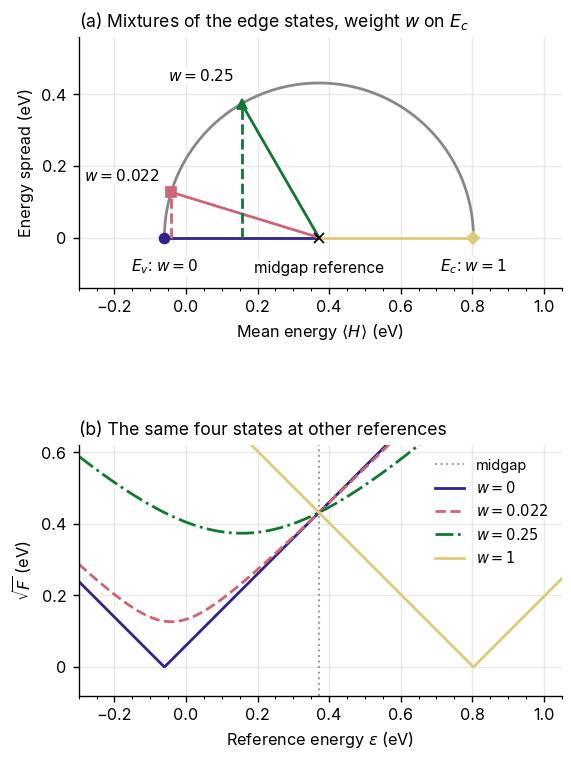

**Distinguishing an eigenstate from an edge mixture.** The folded-spectrum method seeks a level inside a spectrum by minimising $F=\langle(H-\varepsilon)^2\rangle$ for a normalised state $\psi$, where $H$ is the Hamiltonian and $\varepsilon$ a chosen reference energy. If $\varepsilon$ lies exactly at midgap, a converged value of $F$ admits two explanations: $\psi$ is one of the band-edge states, or it is a superposition of both. The example uses the light-hole edge $E_v$ and the electron edge $E_c$ of an 8 nm quantum well, computed in a two-band model without the heavy hole. The weight of the electron state is $w$.

**Why the converged value is silent.** $F$ is the squared offset of the mean energy from $\varepsilon$ plus the squared energy spread. In panel (a), $\sqrt F$ is therefore the straight-line distance from the reference, marked on the horizontal axis, to the point representing the state. From the midgap cross, all four states are one radius away. In panel (b), the same fact appears as the common crossing on the dotted line.

**Discriminating calculation.** The converged vector is kept fixed and $F$ is evaluated at a second reference. It must not be minimised again, since that would change the state under test. The product $H\psi$ already supplies $\langle H\rangle$ and $\langle H^2\rangle$, so the new value requires no further multiplication by $H$.

The choice of second reference matters. For a state suspected of being the valence edge, the curves to compare in panel (b) are the solid dark blue and the dashed salmon. To the right of midgap they nearly coincide; to the left they separate, most clearly where the blue curve touches zero. At that reference the two explanations predict

$$\sqrt F=0\quad\text{(eigenstate)},\qquad \sqrt F=\sqrt w\,(E_c-E_v)\quad\text{(mixture)}.$$

Dividing the height of the salmon curve there by the diameter of the arc in panel (a), and squaring the result, recovers the weight written beside the salmon square, within reading accuracy. A contamination of about two per cent in weight thus produces a signal of some fifteen per cent of the gap between the edges.

If the edge energies are not yet known, the second reference is placed at the state's own mean energy. The offset then vanishes and $\sqrt F$ equals the spread: the minimum of each curve in panel (b) has the height of the corresponding point in panel (a). The spread alone cannot distinguish $w$ from $1-w$, which lie at equal heights on opposite sides of the arc; the mean energy decides between them.

**Excluding other levels.** A non-zero spread rules out an eigenstate, but it could also come from levels other than the two edges. A second calculation separates these cases. With $\varepsilon$ returned to midgap, $H$ is diagonalised in the plane spanned by $\psi$ and $(H-\varepsilon)\psi$, and the residual $\lVert H\chi-E\chi\rVert$ is computed for each resulting vector $\chi$ with energy $E$. If both residuals vanish, $\psi$ contains exactly two levels, and their energies show which. They are the edges if they lie on either side of midgap with no level between them. To check this, the negative eigenvalues of $H-\sigma$ are counted by a symmetric factorisation, with $\sigma$ just above the lower energy and then just below the upper; the counts must agree.

| Spread of $\psi$ | Residuals | Energies $E$ | Conclusion |
|---|---|---|---|
| zero | not needed | not needed | eigenstate |
| finite | both vanish | the two edges | mixture of the two edges |
| finite | both vanish | another pair | mixture of other levels; restart from a new vector |
| finite | at least one remains finite | not needed | other levels present; continue minimising |

"Zero" here means below the numerical tolerance.

**Conditioning of the second test.** The plane is well defined only if its two spanning vectors are not nearly parallel. Panel (a) shows their angle directly. For an edge mixture, the normalised overlap of $\psi$ with $(H-\varepsilon)\psi$ is $2w-1$, which is also the cosine of the angle between the state's radius and the positive energy axis. Both axes have the same scale, so the angle can be measured on the drawing. The green radius gives 60° between the two directions, disregarding sign; the salmon radius lies much flatter.

Errors in the independent direction are magnified by the ratio of radius to height, about 1.2 for the green state and a little over 3 for the salmon one. The latter represents the outcome of an actual midgap minimisation, and diagonalisation in the plane still recovered both edges. The magnification is least at the top of the arc, where the mixture is equal, and grows without limit towards either end.